Dear colleague,

The eigenvalues of a three-term recursion with slowly varying coefficients follow from one phase integral. Here I derive this discrete WKB rule, together with the eigenvectors, and work it out for a model semiconductor superlattice.

\paragraph{Premises.}
Consider
\begin{equation}\label{rec}
p_nC_{n-1}+(w_n-E)C_n+p_{n+1}C_{n+1}=0,\qquad p_n>0,
\end{equation}
on all integers $n$, with real $w_n$. This is the eigenvalue equation of a real symmetric matrix, so we may take the $C_n$ real; a bound state has $\sum_n C_n^2=1$. Let $w_n=w(n)$ and $p_n=p(n)$ with smooth functions $w(x)$ and $p(x)$, and put $a(x)=p(x+\frac12)$. Each coupling is then the value of $a$ at the midpoint of its bond, and at $x=n$ the recursion reads
\begin{equation}\label{sym}
a(x-\tfrac12)\,C(x-1)+[w(x)-E]\,C(x)+a(x+\tfrac12)\,C(x+1)=0 .
\end{equation}
Slow variation means that $w$ and $a$ are fixed smooth functions of $\varepsilon x$, with $\varepsilon\ll1$. A prime denotes $d/dx$, so each prime on $w$ or $a$ brings a factor $\varepsilon$. In counting orders I measure energies in units of a typical value of $a$. The results are the leading asymptotic forms for $\varepsilon\to0$.

Define two potential curves and a product,
\begin{equation}\label{U}
U^\pm(x)=w(x)\pm2p(x+\tfrac12),\qquad Q(x)=(U^+-E)(E-U^-).
\end{equation}
A turning point is a point at which $E$ equals $U^+$ or $U^-$. I assume that there are two, $x_1<x_2$, that both lie on the same curve, and that this curve has nonzero slope at each. Between them $U^-<E<U^+$; everywhere beyond them $E$ lies outside the band bounded by the two curves.

\paragraph{Between the turning points.}
Try $C=A\,e^{iS}$, where the real functions $A$ and $\phi=S'$ vary as slowly as $w$ and $a$. Taylor expansion gives
\begin{align}
C(x\pm1)&=e^{iS}e^{\pm i\phi}\left[A\pm A'+\tfrac{i}{2}\phi'A+O(\varepsilon^2)\right],\\
a(x\pm\tfrac12)&=a\pm\tfrac12a'+O(\varepsilon^2).
\end{align}
The phase step $\phi$ itself is of order one and is not expanded. Insert these into \eqref{sym} and divide by $e^{iS}$. The terms of order $\varepsilon^0$ give $(2a\cos\phi+w-E)A=0$, that is,
\begin{equation}\label{phi}
\cos\phi(x)=\frac{E-w(x)}{2p(x+\frac12)},\qquad 0\le\phi\le\pi .
\end{equation}
Thus $\phi$ is real inside the band, with $\phi=0$ where $E=U^+$ and $\phi=\pi$ where $E=U^-$. The terms of order $\varepsilon$ give
\begin{equation}
i\left(2aA'\sin\phi+a'A\sin\phi+aA\phi'\cos\phi\right)=0 .
\end{equation}
Multiplied by $A/i$, this says $(A^2a\sin\phi)'=0$. By \eqref{phi},
\begin{equation}\label{Q}
4a^2\sin^2\phi=4a^2-(E-w)^2=Q ,
\end{equation}
so $A\propto Q^{-1/4}$. The recursion is real, so the complex conjugate is a second solution, and the real combinations are
\begin{equation}\label{wave}
C_n\simeq\frac{K}{[(U^+-E)(E-U^-)]^{1/4}}\cos\left(\int_{x_1}^{n}\phi\,dx+\gamma\right),
\end{equation}
with constants $K$ and $\gamma$.

Where $E>U^+$, equation \eqref{phi} is solved by $\phi=\pm i\kappa$ with $\cosh\kappa=(E-w)/2a$. One solution then grows and the other decays by a factor $e^{\kappa}$ per site. A bound state must decay away from the band on both sides. To impose this we must cross the turning points, where \eqref{wave} diverges.

\paragraph{Crossing a turning point on $U^+$.}
Near such a point $\phi$ is small, so $C$ itself changes little from site to site and can be expanded in \eqref{sym}:
\begin{equation}\label{cont}
aC''+(U^+-E)C+a'C'+\tfrac14a''C+\tfrac1{12}aC''''+\dots=0 .
\end{equation}
At the left point put $y=x-x_1$, $a_1=a(x_1)$ and $g=U^{+\prime}(x_1)$. The slope $g$ is positive, because $E<U^+$ for $y>0$, and is of order $\varepsilon$. The first two terms balance over the length
\begin{equation}
\ell=(a_1/g)^{1/3}\sim\varepsilon^{-1/3},
\end{equation}
and on this scale both are of order $\varepsilon^{2/3}C$. The remaining terms, the change of $a$ and the curvature of $U^+$ contribute at order $\varepsilon^{4/3}C$ or higher. To leading order, with $z=y/\ell$,
\begin{equation}
\frac{d^2C}{dz^2}+zC=0 .
\end{equation}
This is Airy's equation. Its solution that decays for $z\to-\infty$ is $\mathrm{Ai}(-z)$, whose asymptotic form on the other side is
\begin{equation}\label{airy}
\mathrm{Ai}(-z)\simeq\frac{1}{\sqrt\pi\,z^{1/4}}\cos\left(\tfrac23z^{3/2}-\tfrac\pi4\right),\qquad z\gg1 .
\end{equation}

To compare it with \eqref{wave}, rewrite \eqref{phi} as
\begin{equation}\label{half}
\sin^2\frac\phi2=\frac{U^+-E}{4a},\qquad
\sin^2\frac{\pi-\phi}2=\frac{E-U^-}{4a}.
\end{equation}
The first form gives $\phi^2=y/\ell^3$, with a relative correction of order $\varepsilon y$. Hence
\begin{equation}
\int_{x_1}^{x}\phi\,dx=\tfrac23z^{3/2}+O(\varepsilon^{3/2}y^{5/2}),\qquad Q\simeq4a_1gy\propto z .
\end{equation}
The correction to the phase is small for $y\ll\varepsilon^{-3/5}$. In deriving \eqref{wave} we dropped $aA''$ and kept $aA'\sin\phi$; their ratio here is of order $1/(\phi y)=z^{-3/2}$, which is small for $y\gg\ell$. Both forms therefore hold in the zone $\varepsilon^{-1/3}\ll y\ll\varepsilon^{-3/5}$. Their envelopes agree there, and their phases agree if $\gamma=-\pi/4$:
\begin{equation}\label{left}
C_n\simeq KQ^{-1/4}\cos\theta_n,\qquad \theta_n=\int_{x_1}^{n}\phi\,dx-\frac\pi4 .
\end{equation}

\paragraph{Two turning points on $U^+$.}
Equation \eqref{sym} keeps its form under the reflection $x\to-x$. The same argument at $x_2$ therefore shows that the solution decaying to the right is proportional to
\begin{equation}
Q^{-1/4}\cos\left(\int_n^{x_2}\phi\,dx-\frac\pi4\right).
\end{equation}
With $J^+=\int_{x_1}^{x_2}\phi\,dx$, the cosine in this expression is
\begin{equation}
\cos\left(J^+-\frac\pi2-\theta_n\right)=\sin J^+\cos\theta_n-\cos J^+\sin\theta_n .
\end{equation}
A bound state decays on both sides, so this must be proportional to $\cos\theta_n$. The sequences $\cos\theta_n$ and $\sin\theta_n$ are linearly independent, since their determinant on two adjacent sites is $\sin(\theta_{n+1}-\theta_n)\simeq\sin\phi\neq0$. Hence $\cos J^+=0$, and as $J^+$ is positive,
\begin{equation}\label{plus}
J^+=\int_{x_1}^{x_2}\phi\,dx=\pi\left(N+\tfrac12\right),\qquad N=0,1,2,\dots
\end{equation}

\paragraph{Two turning points on $U^-$.}
Here $\phi$ is near $\pi$ at the ends, so $C_n$ alternates in sign there. Put $C_n=(-1)^nD_n$. Then \eqref{rec} becomes
\begin{equation}
p_nD_{n-1}+(E-w_n)D_n+p_{n+1}D_{n+1}=0 ,
\end{equation}
which is the original recursion with $w$ replaced by $-w$ and $E$ by $-E$. Its upper curve is $-U^-$, its phase step is $\pi-\phi$ by \eqref{phi}, and $Q$ is unchanged. Both turning points now lie on the upper curve, so \eqref{plus} applies to $D_n$ and gives
\begin{equation}\label{minus}
J^-=\int_{x_1}^{x_2}(\pi-\phi)\,dx=\pi\left(N+\tfrac12\right),\qquad N=0,1,2,\dots
\end{equation}
The amplitudes $D_n$ are given by \eqref{left} with $\pi-\phi$ in place of $\phi$.

\paragraph{The first few levels.}
The matching assumed turning points many lengths $\ell$ apart, so levels close to an extremum need their own argument. Near a quadratic maximum at $x_0$, write $U^+=U_0-\frac12k(x-x_0)^2$ with $k>0$ of order $\varepsilon^2$, and put $a_0=a(x_0)$ and $\delta=U_0-E$. On the scale $x-x_0\sim\varepsilon^{-1/2}$, the terms of order $\varepsilon$ in \eqref{cont} are
\begin{equation}
-a_0C''+\tfrac12k(x-x_0)^2C=\delta\,C .
\end{equation}
This harmonic oscillator has the levels $\delta=(N+\frac12)\sqrt{2a_0k}$. In the same limit \eqref{half} gives
\begin{equation}
J^+=\int_{x_1}^{x_2}\sqrt{\frac{\delta-\frac12k(x-x_0)^2}{a_0}}\;dx=\frac{\pi\delta}{\sqrt{2a_0k}},
\end{equation}
so \eqref{plus} yields these same levels. The rule thus extends to $N=0$, and $N$ counts downward from the maximum of $U^+$. By the sign change above, $N$ in \eqref{minus} counts upward from a quadratic minimum of $U^-$.

\paragraph{Spacing and normalisation.}
Differentiating \eqref{phi} and using \eqref{Q} gives $\partial\phi/\partial E=-Q^{-1/2}$. The integrands of $J^\pm$ vanish at the turning points, so the moving limits contribute nothing, and $dJ^\pm/dE=\mp\int Q^{-1/2}dx$. Adjacent levels differ by $\pi$ in $J^\pm$, so their spacing is
\begin{equation}\label{spacing}
\Delta\simeq\pi\left(\int_{x_1}^{x_2}\frac{dx}{\sqrt Q}\right)^{-1}.
\end{equation}
In $\sum_nC_n^2$ write $\cos^2\theta_n=\frac12+\frac12\cos2\theta_n$. The phase of the second part advances by $2J^\pm=(2N+1)\pi$ between the turning points, in steps that lie strictly between $0$ and $2\pi$. For $N\gg1$ this part therefore oscillates many times and drops out at leading order. The first part sums to $\frac12K^2\int Q^{-1/2}dx$, so normalisation requires
\begin{equation}\label{norm}
K^2\simeq\frac{2\Delta}{\pi},\qquad N\gg1 .
\end{equation}

\paragraph{A graded superlattice.}
Take a model semiconductor superlattice with one electron orbital in each quantum well, at zero in-plane momentum. The orbitals are orthonormal, with energies $w_n$, and the Hamiltonian couples neighbouring wells by matrix elements $-p_n$. Writing the amplitude in well $n$ as $(-1)^nC_n$ turns its Schr\"odinger equation into \eqref{rec}. Let the wells and barriers be graded so that
\begin{equation}
a(x)=t\,e^{-x^2/L^2},\qquad w(x)=v\,e^{-x^2/L^2},
\end{equation}
with energies measured from the level of the distant wells. I assume $t=10$ meV, $v=4$ meV and $L=15$ periods, so that $\varepsilon=1/L=0.067$. All numbers below belong to this model.

The potential curves are $U^\pm=\pm u_\pm e^{-x^2/L^2}$, where $u_\pm=2t\pm v$, that is, $u_+=24$ meV and $u_-=16$ meV. A level with $0<E<u_+$ has two turning points on $U^+$, and a level with $-u_-<E<0$ has two on $U^-$. In either case they lie at $x=\pm Ls$, where $s>0$ is defined by $|E|=u_\pm e^{-s^2}$. Substituting $x=Ls\sin\beta$ and using \eqref{half}, we can write both rules as
\begin{equation}\label{model}
4Ls\int_0^{\pi/2}\arcsin\sqrt{\frac{u_\pm}{4t}\left(1-e^{-s^2\cos^2\beta}\right)}\;\cos\beta\,d\beta=\pi\left(N+\tfrac12\right).
\end{equation}
Its root $s$ gives the level $E_N^\pm=\pm u_\pm e^{-s^2}$. The table compares these levels, in meV, with the eigenvalues of the matrix of \eqref{rec} restricted to $|n|\le40$. Restricting it to $|n|\le30$ instead leaves the digits shown unchanged.

\begin{center}
\begin{tabular}{ccccc}
$N$ & $E_N^+$, WKB & $E_N^+$, matrix & $E_N^-$, WKB & $E_N^-$, matrix\\
\hline
0 & $22.984$ & $23.001$ & $-15.173$ & $-15.188$\\
1 & $21.053$ & $21.068$ & $-13.612$ & $-13.625$\\
4 & $15.998$ & $16.009$ & $-9.621$ & $-9.631$\\
8 & $10.762$ & $10.769$ & $-5.706$ & $-5.713$
\end{tabular}
\end{center}

The largest difference between the two methods in the table is $0.016$ meV.

For the upper level with $N=8$, the turning points lie $13.4$ periods on either side of the centre. Equation \eqref{spacing} gives a spacing of $1.12$ meV, against $(E_7^+-E_9^+)/2=1.12$ meV from the matrix. By symmetry the phase in the central well is $\theta_0=J^+/2-\pi/4=N\pi/2$, so $\cos^2\theta_0=1$ for even $N$. Equations \eqref{left} and \eqref{norm} then give the probability that you find the electron in that well,
\begin{equation}
C_0^2\simeq\frac{2\Delta}{\pi\sqrt{(u_+-E_8^+)(E_8^++u_-)}}=0.0379,
\end{equation}
against $0.0378$ from the normalised eigenvector of the matrix.

The band between $U^-$ and $U^+$ is widest at the centre and closes towards the distant wells, so it confines levels of positive energy under $U^+$ and levels of negative energy above $U^-$. The curves are drawn for $t=10$ meV, $v=4$ meV and $L=15$, and the points mark the turning points $x_1$, $x_2$ at the WKB energies of the table, with horizontal lines at the two levels with $N=8$. As $N$ grows, the levels move from the extrema towards zero and their turning points move apart.

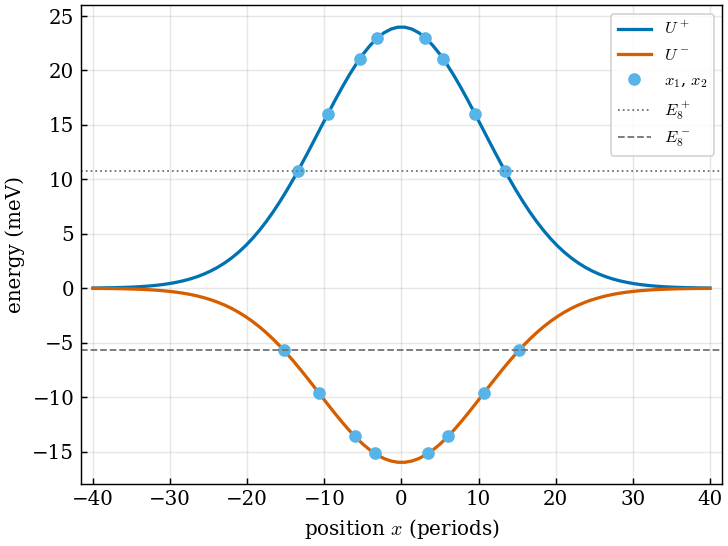

With best regards